## Appendix: Response of trimethylindium homolysis to its recombination parameters

**Question.** Trimethylindium dissociates in an ideal gas at the high-pressure limit,

$$\mathrm{In(CH_3)_3 \rightleftharpoons In(CH_3)_2 + CH_3}.$$

The forward rate is $k[\mathrm{In(CH_3)_3}]$ and the reverse rate is $k_r[\mathrm{In(CH_3)_2}][\mathrm{CH_3}]$. The dissociation enthalpy $\Delta H^0$ and entropy $\Delta S^0$ refer to the standard pressure $P^0$ and are taken as independent of temperature, as is $k_r$ except in change (d).

The model uses assumed values: $\Delta H^0$ = 220 kJ/mol, $\Delta S^0$ = 150 J/(mol K) and $k_r$ = 10⁷ m³/(mol s). The base state has $T_1$ = 700 K and $P^0$ = 10⁵ Pa. How do the local activation energy $E$, the prefactor $A$ and $k$ respond to each change, made alone?

- (a) The temperature rises to $T_2$ = 750 K.
- (b) $\Delta H^0$ rises by 10 kJ/mol.
- (c) $\Delta S^0$ rises by 10 J/(mol K).
- (d) Recombination acquires the dependence $k_r(T)=k_r(T_1)(T/T_1)^n$, with an assumed $n$ = −0.5.
- (e) The standard pressure is doubled for the same gas.

**Governing result.** At equilibrium the two rates are equal. Converting partial pressures to concentrations by $p=cRT$ gives

$$k=k_r\,\frac{P^0}{RT}\,e^{\Delta S^0/R}\,e^{-\Delta H^0/RT}.$$

With $E=RT^2\,d\ln k/dT$ and $A=k\,e^{E/RT}$, a constant $k_r$ yields

$$E=\Delta H^0-RT,\qquad A=k_r\,\frac{P^0}{RT}\,e^{\Delta S^0/R-1}.$$

**Reasoning.**

- (a) $E$ falls by $R$ per kelvin and $A$ falls as $1/T$. Yet $k$ rises, because $\Delta H^0>RT$ keeps $E$ positive over the whole interval.
- (b) $E$ rises by the full enthalpy increment. $A$ does not contain $\Delta H^0$, so $k$ falls.
- (c) $A$ and $k$ rise by the same factor, and $E$ stays fixed.
- (d) The factor $T^n$ adds $nRT$ to $E$ and multiplies $A$ by $e^n$. For negative $n$ both fall. At $T_1$ the two effects cancel in $k$.
- (e) Nothing changes. Dissociation creates one net mole of gas, so doubling $P^0$ lowers $\Delta S^0$ by $R\ln 2$, and the product $P^0e^{\Delta S^0/R}$ is preserved.

**Calculation.** The base state has $E$ = 214.2 kJ/mol, $A$ = 4.32 × 10¹⁵ s⁻¹ and $k$ = 0.451 s⁻¹. For (a), integrating $E/RT^2$ gives

$$\frac{k(T_2)}{k(T_1)}=\frac{T_1}{T_2}\exp\!\left[\frac{\Delta H^0}{R}\left(\frac1{T_1}-\frac1{T_2}\right)\right].$$

For (b) the factor in $k$ is $e^{-\delta H/RT_1}$, and for (c) it is $e^{\delta S/R}$, where $\delta H$ and $\delta S$ are the increments.

Compared with the base parameters, raising $\Delta S^0$ by 10 J/(mol K) lifts $k$ at every temperature shown, whereas raising $\Delta H^0$ by 10 kJ/mol lowers it. The plot shows $k$ on a logarithmic scale against temperature, with $P^0$ = 10⁵ Pa and a constant $k_r$ = 10⁷ m³/(mol s). All three curves climb steeply with temperature, which is the response to change (a).

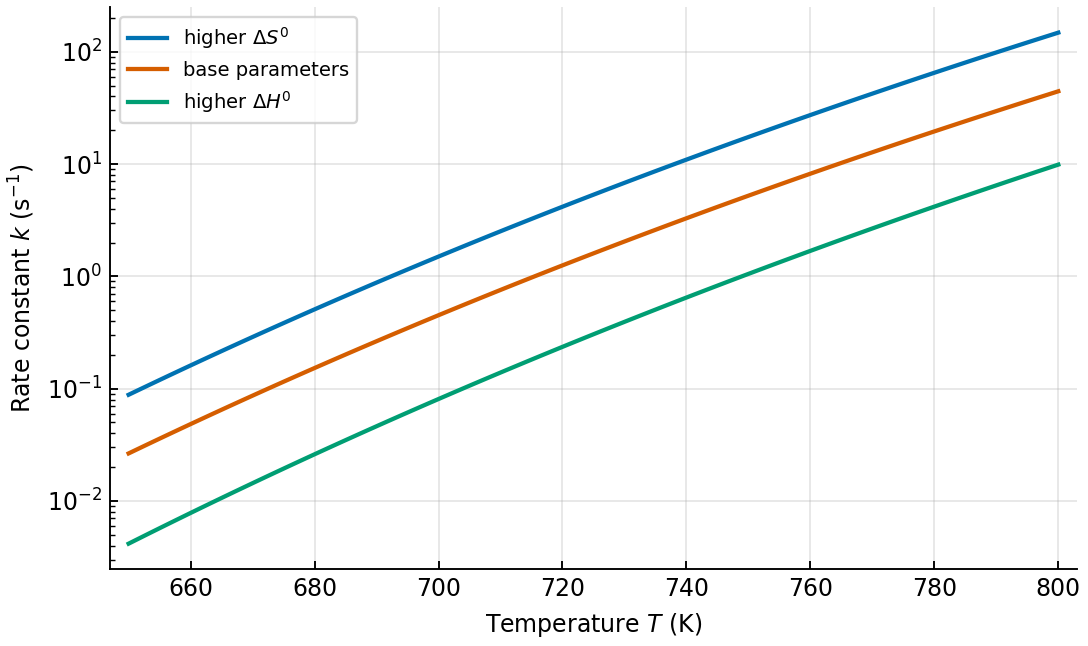

| Change | Shift of $E$ (kJ/mol) | Factor in $A$ | Factor in $k$ |
|---|---:|---:|---:|
| (a) higher $T$ | −0.416 | 0.933 | 11.6 |
| (b) higher $\Delta H^0$ | 10 | 1 | 0.179 |
| (c) higher $\Delta S^0$ | 0 | 3.33 | 3.33 |
| (d) $k_r\propto T^n$ | −2.91 | 0.607 | 1 |
| (e) doubled $P^0$ | 0 | 1 | 1 |

Changes (a) and (d) both lower $E$ and $A$, but (a) raises $k$ while (d) leaves it unchanged at $T_1$. The response of the rate therefore cannot be read from $E$ or $A$ alone.